# Reading a barrier map from six threshold shifts

## Model and conventions

Device: a pMOSFET with 2 nm of SiON, recoverable component alone. $\Delta V$ denotes the magnitude of the threshold shift. Premises:

- Each defect has a capture barrier $E_c$ at the stress bias and an emission barrier $E_e$ at the recovery bias. Its time constants are $\tau_{c,e}=\tau_0\exp(E_{c,e}/kT)$, with one prefactor $\tau_0$ for all defects.
- A defect uncharged before stress contributes after stress time $t_s$ and recovery time $t_r$ if $\tau_c<t_s$ and $\tau_e>t_r$. Otherwise it contributes nothing (sharp switching).
- The barriers, weighted by each defect's contribution to the shift, are jointly normal: means $\mu_c,\mu_e$, standard deviations $\sigma_c,\sigma_e$, correlation $\rho$ with $-1<\rho<1$. The contributions of all defects add up to $A$.

$\phi$ and $\Phi$ are the density and distribution function of the standard normal variable. $\phi_2(x,y;\rho)$ and $\Phi_2(x,y;\rho)$ are those of two standard normal variables with correlation $\rho$:

$$\phi_2(x,y;\rho)=\frac{1}{2\pi\sqrt{1-\rho^2}}\exp\left[-\frac{x^2-2\rho xy+y^2}{2(1-\rho^2)}\right].$$

## Data and task

The readings below are made up for this exercise and rounded as data are. All belong to $T=$ 400 K. Each starts from an uncharged device.

| Reading | $t_s$ (s) | $t_r$ (s) | $\Delta V$ (mV) |
|---|---|---|---|
| $V_0$ | 10⁵ | 10⁻⁶ | 40.0 |
| $V_1$ | 0.001 | 10⁻⁶ | 8.9 |
| $V_2$ | 1 | 10⁻⁶ | 33.0 |
| $V_3$ | 10⁵ | 0.01 | 29.6 |
| $V_4$ | 10⁵ | 1 | 9.9 |
| $V_5$ | 1 | 1 | 5.8 |
| $V_6$ | 0.001 | 0.01 | 3.8 |

Reading errors are independent, with zero mean and standard deviation $s=$ 0.1 mV, rounding included. The temperature has an independent standard error of 1 K, common to all readings. The prefactor is assumed: $\tau_0=$ 10⁻¹³ s.

**Task.** Infer $A,\mu_c,\sigma_c,\mu_e,\sigma_e,\rho$ from $V_0$ to $V_5$, with errors. Test the outcome on $V_6$.

## Closed threshold shift

Put $x(t)=kT\ln(t/\tau_0)$. The logarithm is increasing, so the switching conditions become $E_c<x(t_s)$ and $E_e>x(t_r)$. In standard units,

$$a=\frac{x(t_s)-\mu_c}{\sigma_c},\qquad b=\frac{x(t_r)-\mu_e}{\sigma_e}.$$

The charged defects are those with capture coordinate below $a$, less those that also have emission coordinate below $b$:

$$\boxed{\Delta V(t_s,t_r)=A\,[\Phi(a)-\Phi_2(a,b;\rho)]}$$

Two edges of the time window isolate the marginal distributions:

- Short recovery, $b\to-\infty$: $\Delta V\to A\,\Phi(a)$.
- Long stress, $a\to\infty$: $\Delta V\to A\,[1-\Phi(b)]$.
- Both together: $\Delta V\to A$.

Treat $V_0$ to $V_4$ as these limits first. The bias this causes is bounded below.

## Step 1: amplitude, means and widths

Amplitude: $A=V_0=$ 40 mV.

Capture: set $u_i=V_i/A$ and solve $\Phi(a_i)=u_i$ for $i=1,2$. Since $\Phi$ is strictly increasing, each root is unique:

$$a_1=\text{ }$$ −0.764, and $a_2=$ 0.935.

Two points fix the line $x_i=\mu_c+\sigma_c a_i$:

$$\sigma_c=\frac{kT\ln(t_2/t_1)}{a_2-a_1},\qquad \mu_c=x(t_1)-\sigma_c a_1 .$$

Here $t_1,t_2$ are the stress times of $V_1,V_2$. Result: $\sigma_c=$ 0.1402 eV, $\mu_c=$ 0.901 eV.

Emission: set $v_j=V_j/A$ and solve $1-\Phi(b_j)=v_j$ for $j=3,4$. This gives $b_3=$ −0.643 and $b_4=$ 0.682. With the recovery times $t_3,t_4$ of $V_3,V_4$,

$$\sigma_e=\frac{kT\ln(t_4/t_3)}{b_4-b_3},\qquad \mu_e=x(t_3)-\sigma_e b_3 .$$

Result: $\sigma_e=$ 0.1197 eV, $\mu_e=$ 0.950 eV.

## Step 2: correlation

$V_5$ shares its stress time with $V_2$ and its recovery time with $V_4$. Its coordinates are therefore $a_2$ and $b_4$, already known. With $w=V_5/A$,

$$w=\Phi(a_2)-\Phi_2(a_2,b_4;\rho).$$

Differentiating the density gives

$$\frac{\partial\phi_2}{\partial\rho}=\frac{\partial^2\phi_2}{\partial x\,\partial y}.$$

Integrate over $x<a$, $y<b$. The density vanishes at the distant edges, hence $\partial\Phi_2/\partial\rho=\phi_2(a,b;\rho)$. At $\rho=0$ the variables are independent and $\Phi_2=\Phi(a)\Phi(b)$. Therefore

$$w=u_2v_4-\int_0^\rho\phi_2(a_2,b_4;r)\,dr .$$

The integrand is positive, so $w$ falls strictly as $\rho$ rises: there is at most one solution. The end values follow from $y=x$ at $\rho\to1$ and $y=-x$ at $\rho\to-1$. A solution exists if

$$\max(0,u_2+v_4-1)<w<\min(u_2,v_4).$$

Here the three members are 0.0725, 0.145 and 0.247. Moreover $w$ lies below the uncorrelated value $u_2v_4=$ 0.204, so $\rho>0$.

The numerical root of

$$\int_0^\rho\phi_2(a_2,b_4;r)\,dr=u_2v_4-w$$

is $\rho=$ 0.592.

The equation for $\rho$ contains ratios of readings and no $T$ or $\tau_0$. Hence neither an error in the temperature nor a wrong prefactor changes the inferred correlation.

## Step 3: how reading errors carry through

All relations here are of first order in the errors.

**Means and widths.** From $\Phi(a_i)=V_i/A$ and $A=V_0$,

$$da_i=\frac{dV_i-u_i\,dV_0}{A\,\phi(a_i)} .$$

Differentiating the line through two points gives

$$d\sigma_c=-\sigma_c\frac{da_2-da_1}{a_2-a_1},\qquad
d\mu_c=-\sigma_c\frac{a_2\,da_1-a_1\,da_2}{a_2-a_1}.$$

Write $\phi_i=\phi(a_i)$ and $h_c=\sigma_c/[A(a_2-a_1)]$. Collecting $dV_1,dV_2,dV_0$ and adding independent errors in quadrature,

$$s(\sigma_c)=s\,h_c\left[\frac1{\phi_1^2}+\frac1{\phi_2^2}+\left(\frac{u_2}{\phi_2}-\frac{u_1}{\phi_1}\right)^2\right]^{1/2},$$

$$s(\mu_c)=s\,h_c\left[\frac{a_2^2}{\phi_1^2}+\frac{a_1^2}{\phi_2^2}+\left(\frac{a_2u_1}{\phi_1}-\frac{a_1u_2}{\phi_2}\right)^2\right]^{1/2}.$$

For emission, $db_j=-(dV_j-v_j\,dV_0)/[A\phi(b_j)]$. The overall sign drops out of the squares. The same formulas hold with $a_1,a_2\to b_3,b_4$, $u_1,u_2\to v_3,v_4$ and $\sigma_c\to\sigma_e$.

**Correlation.** Given capture coordinate $a_2$, the emission coordinate is normal with mean $\rho a_2$ and variance $1-\rho^2$. The converse holds with the roles exchanged. So

$$\frac{\partial w}{\partial u_2}=P=1-\Phi\left(\frac{b_4-\rho a_2}{\sqrt{1-\rho^2}}\right),\qquad
\frac{\partial w}{\partial v_4}=Q=\Phi\left(\frac{a_2-\rho b_4}{\sqrt{1-\rho^2}}\right).$$

With $\partial w/\partial\rho=-\phi_2$ and $K=Pu_2+Qv_4-w$,

$$d\rho=\frac{P\,dV_2+Q\,dV_4-dV_5-K\,dV_0}{A\,\phi_2(a_2,b_4;\rho)},$$

$$s(\rho)=\frac{s\,\sqrt{1+P^2+Q^2+K^2}}{A\,\phi_2(a_2,b_4;\rho)} .$$

Values: $P=$ 0.436, $Q=$ 0.745, $K=$ 0.399, $\phi_2=$ 0.126. The result is $s(\rho)=$ 0.027.

## Step 4: temperature and prefactor

At fixed readings, $a_i$ and $b_j$ are fixed, and every $x(t)$ is proportional to $T$. Means and widths then scale with $T$:

$$\frac{d\mu}{\mu}=\frac{d\sigma}{\sigma}=\frac{dT}{T}.$$

This part adds in quadrature to the reading part. For both means the temperature part is the larger; for both widths the reading part is.

A change $\tau_0\to10\,\tau_0$ lowers every $x(t)$ by $kT\ln10=$ 79.4 meV. Both means fall by that amount. The widths and $\mu_e-\mu_c=$ 49 meV stay put. So do the median time constants $\tau_0\exp(\mu/kT)$, which are 0.022 s for capture and 0.093 s for emission.

## Step 5: bias from the finite window

Let $a_L$ belong to the longest stress and $b_S$ to the shortest recovery. Compared with the limits used in Step 1:

- $V_1,V_2$ lack $A\Phi_2(a_i,b_S;\rho)\le A\Phi(b_S)$.
- $V_3,V_4$ lack the defects with capture coordinate above $a_L$ and emission coordinate above $b_j$, at most $A[1-\Phi(a_L)]$.
- $V_0$ lacks at most the sum of both bounds.

Thus every deficit lies between zero and

$$B=A\,[1-\Phi(a_L)+\Phi(b_S)].$$

At the inferred parameters $B=$ 0.023 mV, below $s$. $V_5$ has no such deficit, because Step 2 used its full expression.

If a parameter responds as $\sum_i c_i\,dV_i$, its first-order bias is at most $B\sum_i|c_i|$, without the term of $V_5$. The coefficients are those of Step 3. For the correlation,

$$|\Delta\rho|\le\frac{B\,(P+Q+|K|)}{A\,\phi_2(a_2,b_4;\rho)} .$$

## Result

Standard errors combine readings and temperature. The bias bounds are evaluated at the inferred parameters. The means rest on the assumed $\tau_0$.

| Parameter | Value | Standard error | Bias bound |
|---|---|---|---|
| $A$ (mV) | 40.0 | 0.1 | 0.023 |
| $\mu_c$ (meV) | 900.8 | 2.5 | 0.4 |
| $\sigma_c$ (meV) | 140.2 | 1.2 | 0.5 |
| $\mu_e$ (meV) | 950.1 | 2.5 | 0.3 |
| $\sigma_e$ (meV) | 119.7 | 1.1 | 0.4 |
| $\rho$ | 0.592 | 0.027 | 0.007 |

## Test on the seventh reading

$V_6$ was not used. It shares its stress time with $V_1$ and its recovery time with $V_3$, so the model predicts

$$V_6=A\left[u_1v_3-\int_0^\rho\phi_2(a_1,b_3;r)\,dr\right].$$

The prediction is 3.86 mV; the reading is 3.8 mV. The difference is smaller than $s$. The error of $V_6$ is independent of the earlier ones, so the standard error of the difference is at least $s$: prediction and reading agree within one standard error.

With $\rho=0$ the prediction would be $Au_1v_3=$ 6.59 mV. Its standard error from $V_0,V_1,V_3$, combined with that of $V_6$, is

$$s\sqrt{1+v_3^2+u_1^2+(u_1v_3)^2}=$$

0.13 mV. The uncorrelated map misses the reading by 22 of these standard errors. The seventh reading thus supports a positive correlation independently of $V_5$.

After the shortest stress, the curve with the inferred correlation falls earlier than the one with $\rho=0$ and passes close to $V_6$. The curves show $\Delta V$ against recovery time for the three stress times of the table, at $T=$ 400 K and with the inferred parameters held fixed; only the comparison curve has $\rho=0$ instead of 0.592. The points are the seven readings.

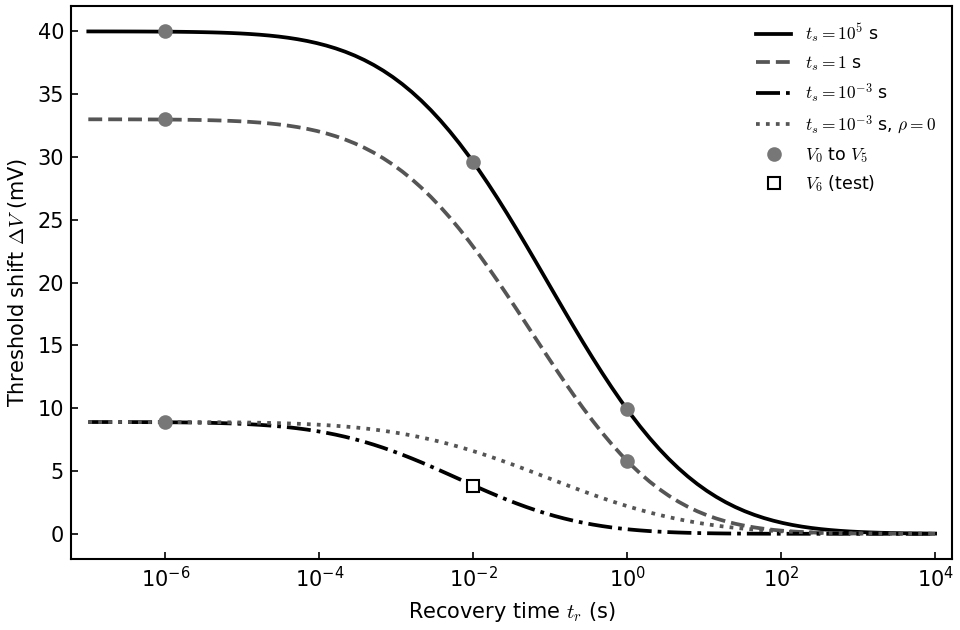

